# How does the thermal average of the RRKM rate become the transition-state formula?

**Question**

I am setting up the gas-phase chemistry of a silicon CVD reactor, and my first step is the elimination

$$\mathrm{SiHCl_3\rightarrow SiCl_2+HCl}.$$

I have two expressions for its rate constant. For a molecule of energy $E$, RRKM theory gives

$$k(E)=\frac{W(E-E_0)}{h\,\rho(E)},$$

where $W$ is the sum of states of the transition state and $\rho$ is the density of states of the reactant. For a gas at temperature $T$, transition-state theory (TST) gives

$$k_\infty=\frac{k_BT}{h}\,\frac{Q^\ddagger}{Q}\,e^{-E_0/k_BT}.$$

Is the second the Boltzmann average of the first as an identity, or is some expansion hidden in the step? Where does $k_BT/h$ come from, and why is the result called the high-pressure limit? I would like to see every step, and a case with numbers.

---

**Answer**

It is an identity, provided that $Q$ is built from the same $\rho(E)$ that stands in $k(E)$ and that each partition function is measured from the lowest level of its own species. The density of states in the Boltzmann weight cancels the one in the denominator of $k(E)$. What remains is the Laplace transform of the staircase $W$, which equals $k_BT\,Q^\ddagger$. Pressure enters because collisions have to maintain the Boltzmann distribution against the loss of energetic molecules by reaction.

## 1. Conventions and premises

Write $\beta=1/k_BT$, with $k_B$ Boltzmann's constant, and let $h$ be Planck's constant. The translation of the centre of mass separates from the internal motion and is left out of all energies and state counts.

The energy $E$ is measured from the lowest level of the reactant. The *transition state* is a dividing surface between reactant and products, and its levels are those of all internal motions except the one across the surface. Its lowest level lies at $E_0>0$, so $E_0$ is the barrier height with the zero-point energies of both species included. Its levels lie at $E_0+\varepsilon_i$, with $\varepsilon_i\ge0$.

The index $i$ runs over individual states. A degenerate level is counted as often as its degeneracy, and if there are $L$ equivalent reaction paths, the states of all $L$ dividing surfaces are included. The sum of states and the partition function of the transition state are then

$$W(\varepsilon)=\sum_i\theta(\varepsilon-\varepsilon_i),\qquad Q^\ddagger=\sum_i e^{-\beta\varepsilon_i},\tag{1}$$

where $\theta(y)=1$ for $y\ge0$ and $\theta(y)=0$ otherwise. In particular, $W$ vanishes for negative argument.

The reactant has discrete levels $E_a$, and we need a density that can stand in a denominator. Spread each level uniformly over a window of width $\Delta$ centred on it, and call the resulting density $\rho(E)$. Define

$$Q=\int\rho(E)\,e^{-\beta E}\,dE,\qquad P(E)=\frac{\rho(E)\,e^{-\beta E}}{Q}.\tag{2}$$

Integrals without limits run over all energies. $P(E)$ is the normalised Boltzmann distribution, and $\langle\cdots\rangle$ denotes an average over it.

The premises are these.

1. **Separable crossing.** At the dividing surface the reaction coordinate separates from the other motions and is classical. There is no tunnelling.
2. **No recrossing.** A molecule that crosses the surface towards the products does not return.
3. **Statistical population.** All reactant states of a given energy have the same mean occupation, and the forward-moving states of that energy at the dividing surface share it. Redistribution of energy within the molecule maintains this equality while the reaction proceeds.
4. **Thermal bath.** The reactant is dilute in an ideal gas at temperature $T$. Each molecule suffers instantaneous collisions at a frequency $\omega$ that is independent of $E$ and proportional to the pressure. After a collision its energy is drawn afresh from $P(E)$. Molecules that react are replaced by new ones drawn from $P(E)$, and the gas is in a steady state.
5. **Existence.** $Q$ and $Q^\ddagger$ are finite at every positive temperature, and $\Delta$ is wide enough that $\rho(E)>0$ for all $E\ge E_0$.

## 2. The rate at fixed energy

Take the molecules with energies between $E$ and $E+dE$, and let $\eta$ be the mean occupation of a state. Their number is $\eta\,\rho(E)\,dE$.

Consider those that cross the dividing surface in the transition-state level $i$, which we call channel $i$. By premise 1 the reaction coordinate, with momentum $p$ and effective mass $\mu$, carries the kinetic energy

$$\frac{p^2}{2\mu}=E-E_0-\varepsilon_i .$$

The channel is open if the right side is not negative. A short length $\ell$ of the reaction coordinate holds $\ell\,dp/h$ states with momenta between $p$ and $p+dp$. Those with $p>0$ move forward with the speed $v=p/\mu$ and traverse this length in the time $\ell/v$. By premise 3 their occupation is $\eta$, so the number of forward crossings per unit time in this channel is

$$\eta\,\frac{\ell\,dp}{h}\,\frac{v}{\ell}=\eta\,\frac{v\,dp}{h}=\eta\,\frac{dE}{h}.\tag{3}$$

The last step uses $dE=p\,dp/\mu=v\,dp$ at fixed $\varepsilon_i$. The mass, the length and the speed have dropped out, so every open channel carries the same flux.

By (1), the number of open channels is $W(E-E_0)$. By premise 2, every forward crossing is a reaction. Dividing the total flux by the number of molecules gives the rate per molecule:

$$k(E)=\frac{\eta\,W(E-E_0)\,dE/h}{\eta\,\rho(E)\,dE}=\frac{W(E-E_0)}{h\,\rho(E)}.\tag{4}$$

This is the RRKM rate for $E\ge E_0$. Below $E_0$ no channel is open and $k(E)=0$.

## 3. Why high pressure selects the Boltzmann average

Let $f(E)$ be the normalised energy distribution of the reacting gas. Its first-order rate constant is

$$k_{\rm uni}=\int k(E)\,f(E)\,dE .$$

By premise 4, collisions remove molecules from energy $E$ at the rate $\omega f(E)$ and return them at the rate $\omega P(E)$. Reaction removes them at the rate $k(E)f(E)$, and replacement adds them at the rate $k_{\rm uni}P(E)$. In the steady state gain equals loss:

$$(\omega+k_{\rm uni})\,P(E)=[\omega+k(E)]\,f(E).$$

Hence

$$f(E)=\frac{\omega+k_{\rm uni}}{\omega+k(E)}\,P(E).\tag{5}$$

Energies at which $k(E)$ exceeds $k_{\rm uni}$ are depleted relative to equilibrium. Integrating (5) and using $\int f\,dE=1$ gives an equation for $k_{\rm uni}$:

$$\frac{1}{\omega+k_{\rm uni}}=\left\langle\frac{1}{\omega+k}\right\rangle.\tag{6}$$

Multiply it by $\omega$ and insert $\omega/(\omega+k)=1-k/(\omega+k)$ on the right. Solving for $k_{\rm uni}$ then yields

$$k_{\rm uni}=\frac{A}{1-A/\omega},\qquad A=\left\langle\frac{\omega\,k}{\omega+k}\right\rangle.\tag{7}$$

As $\omega$ grows, $\omega k/(\omega+k)$ rises monotonically to $k$ at each energy. By the monotone convergence theorem, $A$ tends to $\langle k\rangle$, which the next section shows to be finite. Therefore $A/\omega\to0$, and

$$k_\infty\equiv\lim_{\omega\to\infty}k_{\rm uni}=\langle k\rangle=\int k(E)\,P(E)\,dE.\tag{8}$$

In the same limit (5) gives $f(E)\to P(E)$. Since $\omega$ is proportional to the pressure, the Boltzmann average is the high-pressure limit.

Equation (6) also fixes the side from which the limit is approached. The function $1/(\omega+k)$ is convex in $k$, so Jensen's inequality makes the right side of (6) at least $1/(\omega+\langle k\rangle)$. It follows that $k_{\rm uni}\le k_\infty$ at every pressure.

## 4. The average

**Step 1: cancel the density of states.** Insert (2) and (4) into (8). The integral starts at $E_0$, because $k(E)$ vanishes below it:

$$k_\infty=\int_{E_0}^\infty\frac{W(E-E_0)}{h\,\rho(E)}\,\frac{\rho(E)\,e^{-\beta E}}{Q}\,dE=\frac{1}{hQ}\int_{E_0}^\infty W(E-E_0)\,e^{-\beta E}\,dE .$$

Premise 5 permits the cancellation. The reactant now enters through the single number $Q$.

**Step 2: shift the origin to the threshold.** With $\varepsilon=E-E_0$ the exponential factorises:

$$k_\infty=\frac{e^{-\beta E_0}}{hQ}\int_0^\infty W(\varepsilon)\,e^{-\beta\varepsilon}\,d\varepsilon.\tag{9}$$

**Step 3: integrate channel by channel.** Insert the staircase (1). All terms are non-negative, so Tonelli's theorem allows the sum and the integral to be exchanged. Each step function moves the lower limit of its own integral to $\varepsilon_i$:

$$\int_0^\infty W(\varepsilon)\,e^{-\beta\varepsilon}\,d\varepsilon=\sum_i\int_{\varepsilon_i}^\infty e^{-\beta\varepsilon}\,d\varepsilon=\sum_i\frac{e^{-\beta\varepsilon_i}}{\beta}=k_BT\,Q^\ddagger.\tag{10}$$

This is finite by premise 5, as section 3 required.

**Step 4: assemble.** Putting (10) into (9) gives

$$\boxed{\,k_\infty=\frac{k_BT}{h}\,\frac{Q^\ddagger}{Q}\,e^{-E_0/k_BT}\,}\tag{11}$$

No expansion was made between (8) and (11). The levels need not be harmonic, and $E_0$ need not be large compared with $k_BT$. Under premises 1, 2, 3 and 5, equation (11) is the Boltzmann average of (4). With premise 4 it is also the high-pressure limit of the rate constant of the gas.

The origin of the prefactor can be read from the steps. The factor $1/h$ is the flux per unit energy of one open channel, equation (3). The factor $k_BT$ is the integral of the Boltzmann weight over the kinetic energy with which that channel is crossed, equation (10). The motion along the reaction coordinate is thus accounted for by $k_BT/h$, and $Q^\ddagger$ contains one degree of freedom fewer than $Q$.

### The effect of the window

The $Q$ in (11) belongs to the smoothed density. To relate it to the sum over discrete levels, $Q_{\rm lev}=\sum_a e^{-\beta E_a}$, integrate (2) window by window:

$$Q=\sum_a\frac1\Delta\int_{E_a-\Delta/2}^{E_a+\Delta/2}e^{-\beta E}\,dE=S\,Q_{\rm lev},\qquad S=\frac{\sinh(\beta\Delta/2)}{\beta\Delta/2}.\tag{12}$$

Using $Q_{\rm lev}$ in place of $Q$ therefore multiplies (11) by $S=1+(\beta\Delta)^2/24+\cdots$, which tends to 1 as $\Delta/k_BT\to0$.

### Conservation of angular momentum

An isolated molecule conserves its total angular momentum $J$. Suppose therefore that premise 3 holds within each $J$ separately. Let $\rho_J$ and $W_J$ count the states of that $J$, with the same energy origins as before, and suppose that $\rho_J(E)>0$ wherever $W_J(E-E_0)>0$. Section 2 then gives $k_J(E)=W_J(E-E_0)/h\rho_J(E)$ at those energies, and $k_J(E)=0$ at all others. The Boltzmann weight is $\rho_J(E)e^{-\beta E}/Q$. The cancellation takes place for each $J$:

$$k_\infty=\frac1{hQ}\sum_J\int_{E_0}^\infty W_J(E-E_0)\,e^{-\beta E}\,dE .$$

Since $\sum_JW_J=W$, this is (9) again. Equation (11) holds unchanged, with rotation included in both partition functions.

## 5. Two consequences

**The energies of the molecules that react.** At high pressure, the fraction of reaction events that start from energies between $E$ and $E+dE$ is $k(E)P(E)\,dE/k_\infty$. With (2), (4) and (11),

$$\frac{k(E)P(E)}{k_\infty}=\frac{\beta\,W(\varepsilon)\,e^{-\beta\varepsilon}}{Q^\ddagger},\qquad\varepsilon=E-E_0 .$$

This distribution does not contain $\rho$. Its mean $\bar\varepsilon$ follows by applying $-\partial/\partial\beta$ to the logarithm of (10):

$$\bar\varepsilon=k_BT+U^\ddagger,\qquad U^\ddagger=-\frac{\partial\ln Q^\ddagger}{\partial\beta}.\tag{13}$$

Define the activation energy as $E_a=-\partial\ln k_\infty/\partial\beta$. Equation (11) gives

$$E_a=E_0+k_BT+U^\ddagger-\langle E\rangle,\qquad\langle E\rangle=-\frac{\partial\ln Q}{\partial\beta}.\tag{14}$$

By (13), this is the mean energy $E_0+\bar\varepsilon$ of the molecules that react, minus the mean energy of all molecules.

**The converse.** Suppose that another non-negative, temperature-independent rate $\tilde k(E)$, averaged with the same $\rho$, reproduced (11) at all temperatures. Then $\tilde k(E)\rho(E)$ and $W(E-E_0)/h$ would have the same Laplace transform. By the uniqueness theorem for that transform they would be equal almost everywhere. For a given $\rho$, the TST rate as a function of temperature therefore determines the RRKM rate as a function of energy.

## 6. A check in closed form

Let the reactant consist of $s$ classical harmonic oscillators with frequencies $\nu_i$, and each of $L$ equivalent transition states of $s-1$ oscillators with frequencies $\nu_j^\ddagger$. Here the density is continuous without smoothing, and $E_0$ is the height of the saddle point above the potential minimum.

For $r$ oscillators the phase-space volume below the energy $E$, in units of $h^r$, is $E^r/(r!\prod h\nu)$. Taking $r=s-1$ gives $W$, and differentiating the case $r=s$ gives $\rho$:

$$W(\varepsilon)=\frac{L\,\varepsilon^{s-1}}{(s-1)!\,\prod_jh\nu_j^\ddagger},\qquad\rho(E)=\frac{E^{s-1}}{(s-1)!\,\prod_ih\nu_i}.$$

Equation (4) becomes

$$k(E)=\nu\left(1-\frac{E_0}{E}\right)^{s-1},\qquad\nu=L\,\frac{\prod_i\nu_i}{\prod_j\nu_j^\ddagger}.$$

The Boltzmann distribution is $P(E)=\beta^sE^{s-1}e^{-\beta E}/(s-1)!$, so the average is a gamma integral:

$$\langle k\rangle=\frac{\nu\,\beta^s}{(s-1)!}\int_{E_0}^\infty(E-E_0)^{s-1}e^{-\beta E}\,dE=\nu\,e^{-\beta E_0}.$$

On the TST side, each oscillator contributes $k_BT$ divided by its $h\nu_i$ or $h\nu_j^\ddagger$ to the partition function. Thus $Q^\ddagger/Q=h\nu/k_BT$, and (11) gives the same $\nu e^{-\beta E_0}$.

## 7. Numerical illustration: HCl elimination from SiHCl₃

A nonlinear molecule of five atoms has nine vibrations, and its transition state has eight besides the reaction coordinate. We treat them as quantum harmonic oscillators. All molecular parameters below are assumed round values, so the results belong to this model and are not data for real trichlorosilane.

| Quantity | Assumed value |
|---|---|
| Reactant vibrations | three at 200 cm⁻¹, six at 600 cm⁻¹ |
| Transition-state vibrations | four at 200 cm⁻¹, four at 600 cm⁻¹ |
| Threshold $E_0/hc$, with $c$ the speed of light | 24500 cm⁻¹, or 293 kJ/mol |
| Equivalent paths $L$, one for each Cl atom | 3 |

We also assume that both species have the same rotational levels and that the rotational state is preserved on the way to the dividing surface. The rotational factors of $Q^\ddagger$ and $Q$ then cancel, and $E$ is the vibrational energy. The temperature is 1200 K.

### Counting the states

Let $\delta$ be the smaller vibrational quantum. The larger one is $3\delta$, so the reactant levels lie at $n\delta$ with integer $n$. There are $\binom{j+g-1}{g-1}$ ways to distribute $j$ quanta over $g$ oscillators, and $\binom{j+g}{g}$ ways to distribute at most $j$. Summing over the number $j$ of large quanta gives the number $N_n$ of reactant states at $n\delta$, and the number $W_m$ of transition-state states with $\varepsilon_i\le m\delta$:

$$N_n=\sum_{j=0}^{\lfloor n/3\rfloor}\binom{j+5}{5}\binom{n-3j+2}{2},\qquad W_m=L\sum_{j=0}^{\lfloor m/3\rfloor}\binom{j+3}{3}\binom{m-3j+4}{4}.$$

Choose the window $\Delta=\delta$. Then $\rho=N_n/\delta$ in the cell from $(n-\tfrac12)\delta$ to $(n+\tfrac12)\delta$. The assumed threshold is $E_0=(n_0-\tfrac12)\delta$, with $n_0$ equal to 123, so the steps of $W$ fall on cell edges. In the cell $n=n_0+m$ the rate is constant. This rate and the Boltzmann probability of the cell are

$$k_n=\frac{\delta}{h}\,\frac{W_m}{N_n},\qquad P_n=\frac{N_n\,x^n}{Q_{\rm lev}},\qquad x=e^{-\beta\delta}.$$

The factor $S$ of (12) has cancelled between the numerator and the denominator of $P_n$. Four of the cells are listed here, each labelled by its lower edge.

| $(E-E_0)/hc$ (cm⁻¹) | $W$ | $\rho$ (states per cm⁻¹) | $k_n$ (s⁻¹) | $k_nP_n$ (s⁻¹) |
|---|---|---|---|---|
| 0 | 3 | 1.70 × 10⁷ | 5280 | 4.92 × 10⁻⁴ |
| 3000 | 71361 | 4.00 × 10⁷ | 5.35 × 10⁷ | 0.321 |
| 6000 | 4.15 × 10⁶ | 8.64 × 10⁷ | 1.44 × 10⁹ | 0.512 |
| 12000 | 4.36 × 10⁸ | 3.33 × 10⁸ | 3.93 × 10¹⁰ | 0.0404 |

The rate rises from row to row, while its product with the Boltzmann probability passes through a maximum.

### The two routes

**Direct average.** Sum $k_nP_n$ over the first 180 cells above the threshold, with $Q_{\rm lev}$ obtained by summing $N_nx^n$ over the first 180 reactant levels. The result is **16.1442 s⁻¹**.

**TST formula.** Each oscillator contributes a geometric series, so

$$Q_{\rm lev}=(1-x)^{-3}(1-x^3)^{-6},\qquad Q^\ddagger=L\,(1-x)^{-4}(1-x^3)^{-4}.$$

The factors of (11) and (12) are:

| Factor | Value |
|---|---|
| $k_BT/h$ | 2.50 × 10¹³ s⁻¹ |
| $Q^\ddagger$ | 2.10 × 10⁴ |
| $Q_{\rm lev}$ | 5660 |
| $S-1$ | 0.00240 |
| $e^{-\beta E_0}$ | 1.75 × 10⁻¹³ |

With $Q=S\,Q_{\rm lev}$ and unrounded factors, equation (11) gives **16.1442 s⁻¹**, in agreement with the direct average. Using $Q_{\rm lev}$ in place of $Q$ gives 16.1829 s⁻¹, higher by 0.24 %.

At equilibrium a fraction 5.60 × 10⁻⁷ of the molecules lies above the threshold. By (13), those that react have a mean excess energy of 6060 cm⁻¹. By (14), the activation energy is 298 kJ/mol.

### The approach to the limit

The same $k_n$ and $P_n$, inserted into (7), give the rate constant at finite collision frequency:

| $\omega$ (s⁻¹) | $k_{\rm uni}$ (s⁻¹) | $k_{\rm uni}/k_\infty$ |
|---|---|---|
| 10⁶ | 0.198 | 0.0122 |
| 10⁸ | 3.28 | 0.203 |
| 10¹⁰ | 13.1 | 0.809 |
| 10¹² | 16.1 | 0.995 |

In the first row $\omega$ already exceeds $k_\infty$ more than a thousandfold, yet $k_{\rm uni}$ is below a tenth of $k_\infty$. The reason lies in (7): each cell's contribution to $A$ is reduced by the factor $\omega/(\omega+k_n)$, and in the cell that contains the mean energy of reaction $k_n$ is 1.44 × 10⁹ s⁻¹. The gas reaches the TST rate when collisions are frequent compared with $k(E)$ at the energies from which the molecules react.

The plot below shows $k_{\rm uni}$ from (7) against $\omega$ for this model at 1200 K, with both axes logarithmic. The curve rises towards the TST value of 16.1 s⁻¹, the horizontal line, and stays below it at every collision frequency. It bends over gradually, across several decades of $\omega$, and becomes flat only well to the right of the vertical line, which marks $k_n$ at the mean energy of the molecules that react.

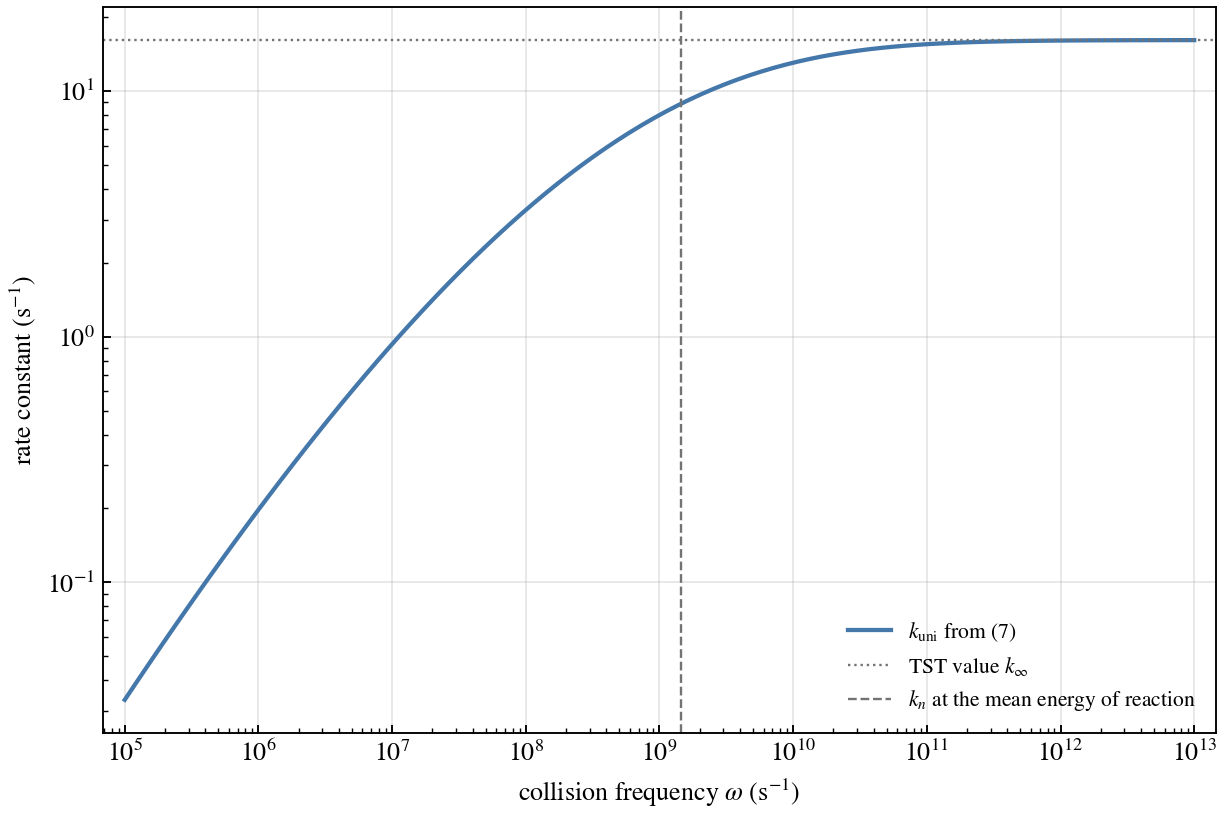

